**Which assumption?** The ratio $m_s=-3m_t$ presumes that the legs are coupled by rung exchange $J_\perp$ alone. I want to know what a four-spin coupling does to it:

$$H'=\sum_j\left[J_\perp\,\mathbf S_{1,j}\cdot\mathbf S_{2,j}+K(\mathbf S_{1,j}\cdot\mathbf S_{1,j+1})(\mathbf S_{2,j}\cdot\mathbf S_{2,j+1})\right],\qquad J_\perp>0.$$

I work to first order in $J_\perp$ and $K$, both small against the leg exchange, and drop marginal current-current terms, so no logarithms appear.

**Where it enters.** On leg $i$ the staggered parts are $\mathbf S_{i,j}\to(-1)^j\lambda\mathbf N_i$ and $\mathbf S_{i,j}\cdot\mathbf S_{i,j+1}\to(-1)^j bE_i$, with constant amplitudes $\lambda,b$ and

$$\mathbf N_i=(\cos\sqrt{2\pi}\theta_i,\ \sin\sqrt{2\pi}\theta_i,\ -\sin\sqrt{2\pi}\phi_i),\qquad E_i=\cos\sqrt{2\pi}\phi_i .$$

The mean of one factor in the $K$ term rescales the leg exchange, hence the velocity $v$. The staggered parts give $E_1E_2$, which has the same scaling dimension, 1, as $\mathbf N_1\cdot\mathbf N_2$. Setting $K=0$ therefore removes a second mass term.

**Derivation.** With $\phi_\pm=(\phi_1\pm\phi_2)/\sqrt2$, and likewise for $\theta_\pm$,

$$\mathbf N_1\cdot\mathbf N_2=\cos\sqrt{4\pi}\theta_-+\tfrac12\cos\sqrt{4\pi}\phi_--\tfrac12\cos\sqrt{4\pi}\phi_+,$$

$$E_1E_2=\tfrac12\cos\sqrt{4\pi}\phi_-+\tfrac12\cos\sqrt{4\pi}\phi_+ .$$

Let $\kappa_a=i\xi_R^a\xi_L^a$, with $\{\xi^a(x),\xi^b(y)\}=\delta_{ab}\delta(x-y)$ for each chirality. I take the cutoff equal to the lattice spacing $d$ and choose Majorana phases and labels so that

$$\cos\sqrt{4\pi}\phi_+=\pi d(\kappa_1+\kappa_2),\quad \cos\sqrt{4\pi}\phi_-=\pi d(\kappa_3+\kappa_4),\quad \cos\sqrt{4\pi}\theta_-=\pi d(\kappa_4-\kappa_3).$$

Replacing $\sum_j$ by $\int dx/d$ gives the mass term $-\int dx\,[m_t(\kappa_1+\kappa_2+\kappa_3)+m_s\kappa_4]$ with

$$m_t=\frac{\pi}{2}J_\perp\lambda^2(1-r),\qquad m_s=-\frac{\pi}{2}J_\perp\lambda^2(3+r),\qquad r=\frac{Kb^2}{J_\perp\lambda^2}.$$

With the kinetic term $-\frac{iv}{2}\int dx\,(\xi_R^a\partial_x\xi_R^a-\xi_L^a\partial_x\xi_L^a)$, each species has energy $\sqrt{v^2k^2+m^2}$ (with $\hbar=1$), so its gap is $|m|$.

I check the relative sign by symmetry. At $r=1$ the perturbation is proportional to $\mathbf N_1\cdot\mathbf N_2+E_1E_2=\frac12\mathrm{Tr}\,g_1^\dagger g_2$, where $g_i=E_i+i\boldsymbol\sigma\cdot\mathbf N_i$. This is invariant under separate left and right SU(2) rotations common to both legs. A triplet mass would break that symmetry, and indeed $m_t=0$.

**First correction.** For $r<1$,

$$\frac{m_s}{m_t}=-\frac{3+r}{1-r}=-3-4r+O(r^2).$$

The triplet mass falls by the fraction $r$, while the ratio changes by the larger fraction $4r/3$ at first order. Three massless Majoranas at $r=1$ give $c=3/2$; one at $r=-3$ gives $c=1/2$.

The ratio bends away from its first-order line toward more negative values on both sides of $r=0$, and more strongly for positive $r$. The plot shows $m_s/m_t$ against $r$, together with the expansion $-3-4r$ and the constant value $-3$ of rung exchange alone.

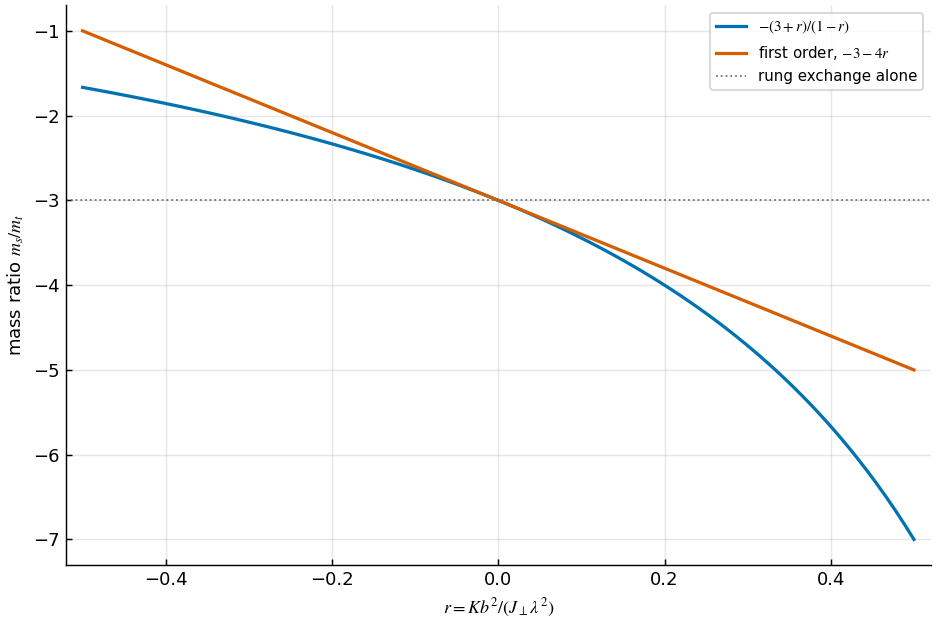

**Size.** I take the quadratic Majorana Hamiltonian as a model ladder, with an assumed triplet gap of 420 K (energies divided by $k_B$) and an assumed $r=0.1$.

| Quantity | Setting $r=0$ | Keeping $r$ |
|---|---:|---:|
| Triplet gap (K) | 420 | 420 |
| Rung-only triplet mass, $\pi J_\perp\lambda^2/2$ (K) | 420 | 467 |
| Singlet gap (K) | 1260 | 1450 |

Extrapolating from the triplet gap with the factor 3 thus misses 187 K of the singlet gap. Relative to the rung-only estimate, the correction is 14.8 percent; its first-order part, $4r/3$, is 13.3 percent. The same gap also requires a value of $J_\perp\lambda^2$ larger by 11.1 percent.